Sizing a hidden air gap from two capacitance readings

A spacer fills 0 < x < s between two flat electrodes, a gate wall and a contact wall. Each has height H, length W and area A = WH. No electric flux crosses the spacer's sides. The top of the spacer is an oxide cap of thickness t, measured along H, which reaches from wall to wall. Below it, oxide surrounds an air gap of unknown shape.

Premises: the oxide is uniform, linear and isotropic, air has permittivity ε₀, and there is no free charge between the electrodes. Capacitance means C = Q/V.

The data are made for this exercise and rounded to whole femtofarads:

s = 10 nm, H = 40 nm, W = 1 mm, t = 5 nm
Spacer filled with the same oxide, no air gap: C₀ = 142 fF
Spacer with the capped air gap: C = 64 fF
Standard error of each reading, rounding included: σ = 1 fF

Wanted: the oxide's relative permittivity k, and the air gap's mean width ū. Here u is the length of air met along a line parallel to x, and ū is its average over the electrode area below the cap.

STEP 1. Find k

Pause: which capacitance would turn C₀ into k?

It is that of a spacer made of air alone, Cᵥ = ε₀A/s = 35.4 fF. The filled spacer has C₀ = kCᵥ, so k = C₀/Cᵥ = 4.01.

STEP 2. Bound C for any shape

Let ε(x,y,z) be the absolute permittivity. Two minimum principles hold under the premises.

Thomson: Q²/C is the minimum of ∫|D|²/ε dV over divergence-free fields D that carry flux Q between the electrodes and none through the sides.

Dirichlet: CV² is the minimum of ∫ε|∇φ|² dV over continuous potentials φ with the electrode values 0 and V.

Pause: which simple trial field gives a lower bound on C?

Take D along x and independent of x. With r(y,z) = ∫dx/ε, its energy integral is ∫D²r dA. At fixed Q = ∫D dA this is least for D ∝ 1/r, where it equals Q²/∫(dA/r). Hence C ≥ ∫dA/r.

For the other side take φ = φ(x). With G(x) = ∫ε dA, the integral ∫G(dφ/dx)² dx is least for dφ/dx ∝ 1/G, where it equals V²/∫(dx/G). Together:

∫ dA / (∫dx/ε) ≤ C ≤ 1 / ∫ dx / (∫ε dA)

STEP 3. Replace the shape by its mean width

Let f = t/H. A line below the cap has r = [s + (k − 1)u]/(kε₀). Since k > 1, 1/r is a convex function of u, so by Jensen's inequality its average is at least its value at ū:

C ≥ fC₀ + (1 − f)C₀ / [1 + (k − 1)ū/s]

Pause: does this limit ū from below or from above?

The right side falls as ū grows, so a small ū would put it above the reading. Solving with k − 1 = (C₀ − Cᵥ)/Cᵥ gives

ū ≥ u₋ = s Cᵥ(C₀ − C) / [(C₀ − Cᵥ)(C − fC₀)]

Now let p(x) be the air fraction of the plane at x. Then G = ε₀A[k − (k − 1)p], and 1/G is convex in p. The average of p over x is (1 − f)ū/s, because both count the same air volume. Jensen's inequality then gives

C ≤ C₀ − (C₀ − Cᵥ)(1 − f)ū/s

ū ≤ u₊ = s(C₀ − C) / [(1 − f)(C₀ − Cᵥ)]

The data yield u₋ = 5.60 nm and u₊ = 8.36 nm.

The upper and lower bounds on C meet at ū = 0 and ū = s and separate in between. They are plotted against ū for the given electrode and cap dimensions, with C₀ held at 142 fF. The reading C = 64 fF meets the lower bound at u₋ and the upper bound at u₊, and only between these two widths does it lie within both bounds.

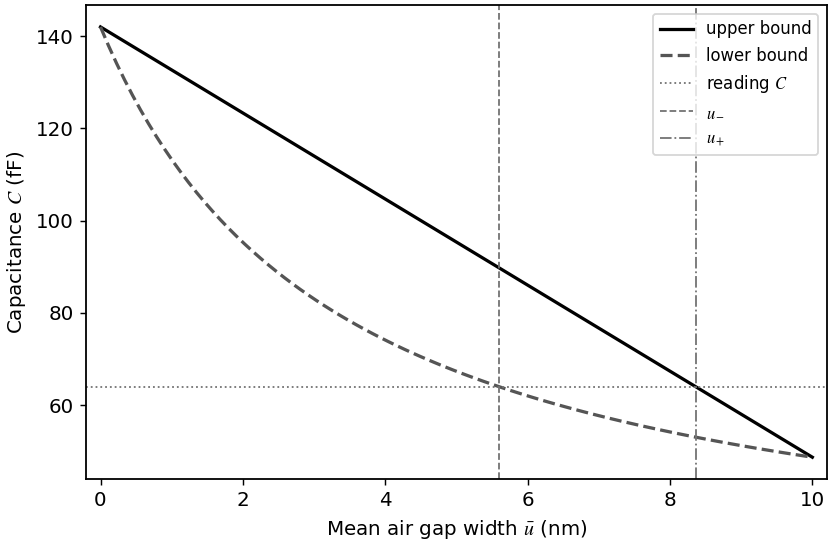

STEP 4. Carry the errors through

Pause: if C was read too high, which way do the two ends move?

Take the dimensions as exact and the reading errors as independent and small enough for first order. Differentiating the logarithms of u₋ and u₊ gives

δu₋/u₋ = −[1/(C₀ − C) + 1/(C − fC₀)] δC + [1/(C₀ − C) − 1/(C₀ − Cᵥ) + f/(C − fC₀)] δC₀

δu₊/u₊ = −[1/(C₀ − C)] δC + [1/(C₀ − C) − 1/(C₀ − Cᵥ)] δC₀

Both ends move down when C is read too high. Because C > Cᵥ, both move up when C₀ is read too high. The second shift includes the change in k, since k was eliminated before differentiating.

For independent errors, the squares of the two terms add:

σ(u₋) = 0.20 nm
σ(u₊) = 0.11 nm
σ(k) = σ/Cᵥ = 0.028

RESULT

k = 4.01 ± 0.028
5.60 nm ≤ ū ≤ 8.36 nm at the stated readings

Moving each end outward by its standard error widens the interval to 5.41 nm through 8.47 nm.

Pause: would sharper readings alone close the interval?

No. With error-free readings at these same values, u₊ − u₋ would still be 2.76 nm, which exceeds σ(u₋) + σ(u₊). That remaining width comes from leaving the air gap's shape free.